Riemann zeta summation of basis-set increments

1. Definitions and premises

Let E(L) be the correlation energy obtained in one member of a sequence of one-electron basis sets, with the same method and the same correlated electrons throughout. The label L is the highest orbital angular momentum in the set. For carbon the sets with L = 2, 3 and 4 end with d, f and g functions and are called D, T and Q. Two consecutive sets are named by both labels, so that TQ means L − 1 = 3 and L = 4. The increment of step l is

δ(l) = E(l) − E(l − 1).   (1)

An increment that lowers the energy is negative. We seek the limit E_∞ of the sequence from the two energies E(L − 1) and E(L), with L ≥ 2, on two premises.

Premise A. The correlation energy is the sum of a part from singlet-coupled electron pairs and a part from triplet-coupled pairs, E = E_sing + E_trip. Each part is called a channel. A formula without a channel label refers to one channel.

Premise B. Within a channel the increments follow a single inverse power,

δ(l) = a l⁻ⁿ for every l ≥ L,   (2)

with an amplitude a that is independent of l. The exponent is n = 4 in the singlet channel and n = 6 in the triplet channel.

Section 2 obtains these exponents from the electron–electron cusp in a model pair. Sections 3 to 5 sum the increments and compare the result with the two-point cubic rule. Section 6 finds the error of both rules when (2) is replaced by a shifted power law.

2. The exponents from the cusp

We use atomic units in this section. The model pair has a real, normalized reference function Φ(r₁, r₂) that depends on the distances of the electrons from the nucleus and not on their directions. It is symmetric for a singlet and antisymmetric for a triplet. If χ is the correlation correction to Φ in intermediate normalization, the pair energy is ⟨Φ|1/r₁₂|χ⟩, where r₁₂ is the distance between the electrons.

The cusp conditions for the Coulomb repulsion require a factor 1 + γr₁₂ in the wave function near r₁₂ = 0. Here γ = 1/2 for a singlet that is nonzero at coalescence, and γ = 1/4 for a triplet that vanishes linearly there. The model takes the high partial waves of χ to be those of the cusp term γr₁₂Φ.

Let μ be the cosine of the angle between the two position vectors. By the addition theorem, the Legendre polynomial P_l(μ) is a sum of products of one-electron spherical harmonics of degree l. We take the basis to be radially complete, so that step l adds the term in P_l and nothing else. Writing [r₁₂]_l for that term of r₁₂, we have

δ(l) = γ ⟨Φ| (1/r₁₂) [r₁₂]_l |Φ⟩.   (3)

Let r be the larger of r₁ and r₂, and let t be the ratio of the smaller to the larger. Then r₁₂² = r²(1 + t² − 2tμ), and the generating function of the Legendre polynomials gives

1/r₁₂ = (1/r) Σ_{l≥0} t^l P_l(μ).   (4)

Multiply (4) by r₁₂² and use the recurrence (2l + 1)μP_l = (l + 1)P_(l+1) + lP_(l−1). The coefficient of rP_l becomes

(1 + t²)t^l − 2l t^l/(2l − 1) − 2(l + 1)t^(l+2)/(2l + 3).

Collecting equal powers of t gives

[r₁₂]_l = r [t^(l+2)/(2l + 3) − t^l/(2l − 1)] P_l(μ).   (5)

Insert (4) and (5) into (3). The factors r cancel. Since Φ contains no angles, the angular integration averages a product of two Legendre polynomials, which gives 1/(2l + 1) for equal degrees and zero otherwise. Hence

δ(l) = [γ/(2l + 1)] ⟨t^(2l+2)/(2l + 3) − t^(2l)/(2l − 1)⟩,   (6)

where the brackets denote the average with weight Φ².

Now put λ = l + 1/2 and t = exp(−u), so that u = |ln(r₁/r₂)|, and let p(u) be the probability density of u. The three denominators in (6) become 2λ, 2(λ + 1) and 2(λ − 1). Bringing the two terms over a common denominator gives, for l ≥ 1,

δ(l) = −γ/[2λ(λ² − 1)] ∫₀^∞ p(u) exp(−2λu) (λ sinh u + cosh u) du.   (7)

In both channels Φ² is symmetric under exchange, so the density of ln(r₁/r₂) is an even function. We assume it to be bounded and smooth, and then p(u) = p₀ + p₂u² + … near u = 0. For the singlet we take p₀ > 0. The triplet function vanishes at r₁ = r₂, so that p₀ = 0, and we take p₂ > 0.

By Watson's lemma, the expansion of the integral for large λ follows from expanding p(u), sinh u and cosh u in powers of u and using

∫₀^∞ u^j exp(−2λu) du = j!/(2λ)^(j+1).

To lowest order the last factor in (7) is λu + 1. The singlet integral therefore starts with p₀[1/(4λ) + 1/(2λ)] = 3p₀/(4λ), and the triplet integral with p₂[3/(8λ³) + 1/(4λ³)] = 5p₂/(8λ³). Each of the three expanded functions advances in steps of u², so successive terms fall by λ⁻². Inserting the two values of γ gives

δ_sing(l) = −(3p₀/16) (l + 1/2)⁻⁴ [1 + O(l⁻²)],
δ_trip(l) = −(5p₂/64) (l + 1/2)⁻⁶ [1 + O(l⁻²)].   (8)

The node of the triplet at r₁ = r₂ thus raises the exponent by two. Because (l + 1/2)⁻ⁿ = l⁻ⁿ[1 − n/(2l) + …], the leading terms of (8) have the form (2), with negative amplitudes. Premise B keeps these leading terms. It assumes them for all l ≥ L, for pairs that contain p orbitals, and for basis sets whose radial part grows with L.

3. Summing the increments

Adding the increments (1) from l = L + 1 to l = M cancels all intermediate energies and leaves E(M) − E(L). Under (2) this sum converges as M → ∞, because n > 1. The limit therefore exists and is

E_∞ = E(L) + Σ_{l>L} δ(l) = E(L) + a Σ_{l>L} l⁻ⁿ.   (9)

We call the difference E_∞ − E(L) the tail. Its amplitude is fixed by the last known increment, since (2) holds at l = L:

a = Lⁿ [E(L) − E(L − 1)].   (10)

The Riemann zeta function is ζ(n) = Σ_{l≥1} l⁻ⁿ. Removing its first L terms gives the sum needed in (9):

Σ_{l>L} l⁻ⁿ = ζ(n) − Σ_{l=1}^{L} l⁻ⁿ.   (11)

Equation (11) is an identity between numbers. The terms with l < L on its right side place no condition on the actual increments of the smaller basis sets.

The values of ζ follow from Euler's product, sin(πz)/(πz) = Π_{k≥1} (1 − z²/k²). Take the logarithmic derivative and multiply by z. For any complex z that is not an integer,

πz cot(πz) = 1 − 2 Σ_{k≥1} z²/(k² − z²).   (12)

For |z| < 1 each term can be expanded as a geometric series, and the right side becomes 1 − 2[ζ(2)z² + ζ(4)z⁴ + ζ(6)z⁶ + …]. On the left, with w = πz, division of the cosine series by the sine series gives w cot w = 1 − w²/3 − w⁴/45 − 2w⁶/945 − …. Comparing coefficients,

ζ(2) = π²/6,  ζ(4) = π⁴/90,  ζ(6) = π⁶/945.   (13)

We now define the zeta estimate E_Z and its coefficient F_n by

E_Z = E(L) + F_n(L) [E(L) − E(L − 1)],
F_n(L) = Lⁿ [ζ(n) − Σ_{l=1}^{L} l⁻ⁿ].   (14)

Equations (9) to (11) show that E_Z = E_∞ under premise B. For the singlet channel this reads

E_∞ = E(L) + L⁴ [E(L) − E(L − 1)] [π⁴/90 − Σ_{l=1}^{L} l⁻⁴],   (15)

and for the triplet channel

E_∞ = E(L) + L⁶ [E(L) − E(L − 1)] [π⁶/945 − Σ_{l=1}^{L} l⁻⁶].   (16)

By premise A, the limit of the whole correlation energy is the sum of (15) and (16), each evaluated with the energies of its own channel.

The estimate can also be written E_Z = (1 + F_n)E(L) − F_n E(L − 1). It is linear in the energies, with coefficients that contain no property of the system. Extrapolating the pairs of a channel one by one and adding the results is therefore the same as extrapolating their sum, and the same holds for energy differences. If each of the two input energies is uncertain by at most ε, the resulting uncertainty in E_Z is at most (1 + 2F_n)ε.

4. The coefficient at large L

Writing l = L + k in (11) lets us extend the coefficient to any real argument x > 0:

F_n(x) = xⁿ Σ_{k≥1} (x + k)⁻ⁿ = Σ_{k≥1} (1 + k/x)⁻ⁿ.   (17)

Every term of the last sum is positive, increases with x and decreases with n. Hence F_n(x) is positive and strictly increasing in x, and F_6(x) < F_4(x).

To expand it, use (x + k)⁻ⁿ = [1/(n − 1)!] ∫₀^∞ y^(n−1) exp[−(x + k)y] dy. The integrands are positive, so sum and integral may be interchanged. The sum over k is geometric, and

F_n(x) = [xⁿ/(n − 1)!] ∫₀^∞ y^(n−1) exp(−xy) / [exp(y) − 1] dy.   (18)

Set z = iy/(2π) in (12). Its left side becomes (y/2) coth(y/2), which equals y/[exp(y) − 1] + y/2. Division by y gives

1/[exp(y) − 1] = 1/y − 1/2 + Σ_{k≥1} 2y/(y² + c_k²),  c_k = 2πk.   (19)

In each term insert the identity

1/(y² + c²) = 1/c² − y²/c⁴ + y⁴/[c⁴(y² + c²)],

whose last term lies between 0 and y⁴/c⁶. The sums over k of c_k⁻², c_k⁻⁴ and c_k⁻⁶ follow from (13), with the result

1/[exp(y) − 1] = 1/y − 1/2 + y/12 − y³/720 + ηy⁵/(6·7!).   (20)

Here and below η denotes a number between 0 and 1, which depends on the argument and may differ from one formula to the next.

A power y^j in (20) contributes (n − 1 + j)!/[(n − 1)! x^j] to (18). The remainder is integrated with a positive weight, so it keeps its bounds. Thus

F_n(x) = x/(n − 1) − 1/2 + n/(12x) − n(n + 1)(n + 2)/(720x³) + η n(n + 1)(n + 2)(n + 3)(n + 4)/(6·7!·x⁵).   (21)

For the two channels,

F_4(L) = L/3 − 1/2 + 1/(3L) − 1/(6L³) + 2η/(9L⁵),   (22)

F_6(L) = L/5 − 1/2 + 1/(2L) − 7/(15L³) + η/L⁵.   (23)

These formulas bound the coefficients at every L. At L = 4, for example, setting η = 0 and η = 1 in (22) places F_4 between 0.91406 and 0.91428, and (14) gives 0.91425.

The leading term of (21) shows that the tail is asymptotically L/(n − 1) times the last increment. It therefore decays as L⁻³ in the singlet channel and as L⁻⁵ in the triplet channel.

5. Comparison with the two-point cubic rule

The two-point power rule assumes a single power for the tail, where premise B assumes one for the increments. It fits the form

E(l) = E_P + A l^(1−n)   (24)

to the energies at l = L − 1 and l = L, and takes the constant E_P as its estimate of the limit. The case n = 4 is the cubic rule and the case n = 6 is the quintic rule. Subtracting the two equations gives δ(L) = −A[(L − 1)^(1−n) − L^(1−n)]. Solving for A and substituting in E_P = E(L) − A L^(1−n) gives

E_P = E(L) + C_n(L) [E(L) − E(L − 1)],
C_n(L) = (L − 1)^(n−1) / [L^(n−1) − (L − 1)^(n−1)].   (25)

This has the same structure as (14), so the two rules can be compared through their coefficients.

For the cubic rule the denominator is N = 3L² − 3L + 1. Since (L/3 − 2/3)N = (L − 1)³ − (2L − 1)/3, polynomial division gives

C_4(L) = L/3 − 2/3 + (2L − 1)/(3N).   (26)

The terms linear in L agree in (22) and (26), and the constants differ by 1/6. To subtract the remaining terms, use N − L(2L − 1) = (L − 1)². This yields

F_4(L) − C_4(L) = 1/6 + (L − 1)²/(3LN) − 1/(6L³) + 2η/(9L⁵).   (27)

At large L the right side is 1/6 + 1/(9L) + O(L⁻²), so the difference tends to 1/6.

At finite L the difference is greater than 1/6. To see this, put m = L(L − 1), so that N = 3m + 1. The second term of (27) outweighs the third if 2m² > 3m + 1. This inequality holds at m = 2, which is L = 2, and the margin grows with m. The last term of (27) is positive, which completes the proof for all L ≥ 2.

For general n, write 1/C_n = (1 − 1/L)^(1−n) − 1. The binomial series turns this into [(n − 1)/L][1 + n/(2L) + O(L⁻²)], and inversion gives

C_n(L) = L/(n − 1) − n/[2(n − 1)] + O(L⁻¹).   (28)

By (21), the difference F_n − C_n then tends to 1/[2(n − 1)], which is 1/10 for triplet pairs. Equations (14) and (25) give the following coefficients.

Sets   L   F_4     C_4     F_4 − C_4   F_6     C_6
DT     3   0.606   0.421   0.185       0.252   0.152
TQ     4   0.914   0.730   0.185       0.419   0.311
Q5     5   1.232   1.049   0.183       0.597   0.487
56     6   1.555   1.374   0.181       0.781   0.672

For the same TQ energies, the correction made by (15) is thus 25 percent larger in magnitude than that of the cubic rule.

The origin of the difference appears when (24) is extended to all l ≥ L − 1. Its increments are then −A g(l), with

g(l) = (l − 1)^(1−n) − l^(1−n) = (n − 1) ∫₀¹ (l − v)⁻ⁿ dv.   (29)

Expand the integrand about the midpoint v = 1/2. The linear term integrates to zero, so g(l) = (n − 1)(l − 1/2)⁻ⁿ[1 + O(l⁻²)]. To this order, the power rule assumes increments that are a power of l − 1/2. Replacing L by L − 1/2 in the leading term L/(n − 1) of (21) lowers it by 1/[2(n − 1)], which is the limiting difference found above.

Equation (29) also orders the coefficients for both exponents. The product lⁿg(l) equals (n − 1) times the integral of (1 − v/l)⁻ⁿ, and it decreases as l grows. Hence g(l)/g(L) < (L/l)ⁿ for l > L. Summed over these l, the left side telescopes to L^(1−n)/g(L) = C_n(L), and the right side gives F_n(L). Therefore C_n(L) < F_n(L) for every L ≥ 2.

6. Errors for shifted increments

Premise B, the power rule and the cusp model (8) use powers of l, l − 1/2 and l + 1/2, respectively. To treat all three together, replace (2) by

δ(l) = a (l + d)⁻ⁿ for every l ≥ L,   (30)

with a fixed shift d > −L. The amplitude is now a = (L + d)ⁿ δ(L). Summing the increments as in (9) and using (17) gives

E_∞ = E(L) + F_n(L + d) δ(L).   (31)

We define the error of an estimate as the estimate minus E_∞. Subtract (31) from (14) and from (25), and expand the coefficients with (21) and (28):

E_Z − E_∞ = [F_n(L) − F_n(L + d)] δ(L) = −[d/(n − 1) + O(L⁻²)] δ(L),   (32)

E_P − E_∞ = [C_n(L) − F_n(L + d)] δ(L) = −[(d + 1/2)/(n − 1) + O(L⁻¹)] δ(L).   (33)

The tail is of order L^(1−n), while both errors are at most of order L⁻ⁿ. Both rules thus remove the leading term of the tail for any fixed shift. The next term is removed by the zeta rule if d = 0 and by the power rule if d = −1/2. The leading error of the zeta rule is the smaller in magnitude when |d| < |d + 1/2|, that is, when d > −1/4. For d < −1/4 the power rule has the smaller leading error.

Subtracting the limit (31) from each estimate gives the errors (32) and (33), whose magnitudes are plotted against the shift d for the singlet channel (n = 4) and the TQ sets (L = 4), with the unexpanded coefficients and in units of |δ(4)|. The zeta rule is exact at d = 0, while the zero of the cubic rule and the crossing of the two curves lie slightly below their large-L positions, d = −1/2 and d = −1/4. To the right of the crossing, which includes the cusp value d = 1/2, the zeta rule has the smaller error.

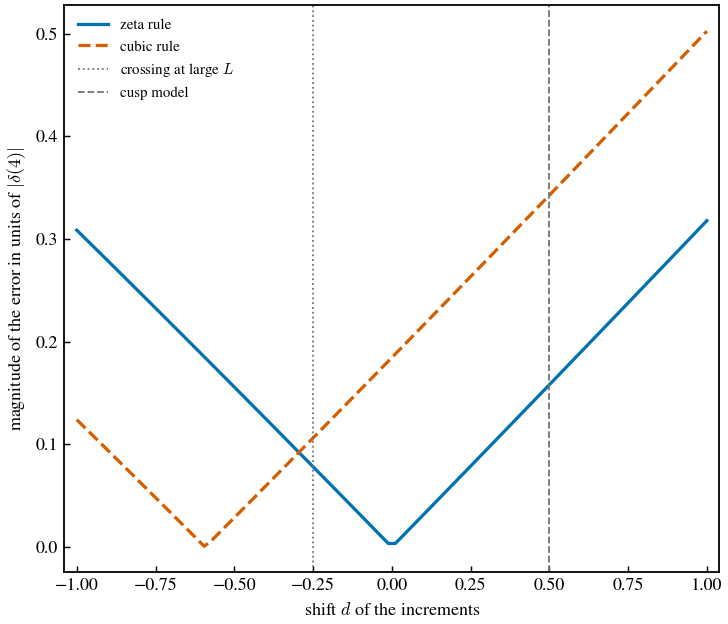

For d = 1/2 the ratio of (32) to (33) tends to 1/2. This limit holds for the cusp model too. The relative corrections of order l⁻² in (8) change the ratio of the tail to δ(L), itself of order L, by an amount of order L⁻¹, and so leave the constant terms in the brackets unchanged.

If a < 0 and d > 0, the inequalities of Sections 4 and 5 give F_n(L + d) > F_n(L) > C_n(L) > 0. Multiplying by the negative increment δ(L) reverses their order, and adding E(L) gives

E_∞ < E_Z < E_P < E(L).   (34)

Under these conditions both estimates lie above the limit at every L ≥ 2, and the zeta estimate is the closer one. Adding the inequalities for the two channels shows that the same holds for their sum.

Finally, suppose that (15) is applied to the total energy without separating the channels. The triplet increment is then multiplied by F_4 in place of F_6. If both channels obey (30) with the same shift, the error of this unseparated estimate is

[F_4(L) − F_4(L + d)] δ_sing(L) + [F_4(L) − F_6(L + d)] δ_trip(L).   (35)

For d = 0 the first term vanishes. The second is then negative for a negative triplet increment, because F_4 > F_6, so the unseparated estimate lies below the limit.

7. Illustration: a model of carbon valence correlation

Consider an isolated carbon atom, a fragment of a carbon-containing process gas, in the ³P term of 1s²2s²2p², with the 1s electrons left uncorrelated. The 2s² pair is a singlet, the 2p² pair is a triplet, and the pairs of a 2s with a 2p electron occur with both couplings. Both channels are therefore present.

We describe this valence shell by a model with assumed round parameters, and all energies below are those of the model. They are given in millihartree (mEh). In the D set the assumed energies are E_sing(2) = −60 mEh and E_trip(2) = −20 mEh. For l ≥ 3 the increments are assumed to follow (30), with the shift d = 1/2 taken from (8) and the assumed amplitudes a_sing = −1200 mEh and a_trip = −10000 mEh.

The limit of this model can be found in closed form. The even integers contribute 2⁻ⁿζ(n) to ζ(n), so the odd integers contribute (1 − 2⁻ⁿ)ζ(n). Multiplying by 2ⁿ gives Σ_{l≥0} (l + 1/2)⁻ⁿ = (2ⁿ − 1)ζ(n), and (17) becomes

F_n(L + 1/2) = (L + 1/2)ⁿ [(2ⁿ − 1)ζ(n) − Σ_{l=0}^{L} (l + 1/2)⁻ⁿ].   (36)

At L = 4 this gives F_4(9/2) = 1.0724 and F_6(9/2) = 0.5065. Equations (30) and (31) then give the following energies in mEh.

Quantity   Singlet    Triplet    Total
E(3)       -67.997    -25.440    -93.437
E(4)       -70.923    -26.644    -97.567
δ(4)       -2.926     -1.204     -4.131
E_∞        -74.061    -27.254    -101.315

We now extrapolate from the T and Q energies alone. In the singlet channel, (15) multiplies the increment by 0.9143 and gives a tail of -2.675 mEh. In the triplet channel, (16) multiplies the increment by 0.4185 and gives a tail of -0.504 mEh. Adding both to the total E(4) gives the zeta estimate -100.747 mEh. The table compares it with the other estimates formed from the same data, again in mEh.

Treatment of the TQ energies            Estimate    Error
Q set without extrapolation             -97.567     3.748
Cubic and quintic rules by channel      -100.077    1.238
Zeta rules (15) and (16) by channel     -100.747    0.569
Cubic rule on the total                 -100.581    0.734
Zeta rule (15) on the total             -101.344    -0.028

The small error in the last row results from a cancellation. By (35) it is the sum of 0.463 mEh from the singlet channel and -0.491 mEh from the triplet channel. The first term is proportional to a_sing and the second to a_trip, so the degree of cancellation is set by the assumed ratio of the amplitudes.

The first three rows obey the ordering (34). The error of the zeta estimate by channel is due to the shift d = 1/2, which premise B omits. The leading term of (32), summed over the channels, is −δ_sing(4)/6 − δ_trip(4)/10 = 0.608 mEh, against the full error of 0.569 mEh. That error is 0.46 times the error of the power rules by channel, close to the limiting ratio 1/2. Of the model's correlation energy that is missing in the Q set, the zeta summation by channel recovers 85 percent, and the cubic and quintic rules recover 67 percent.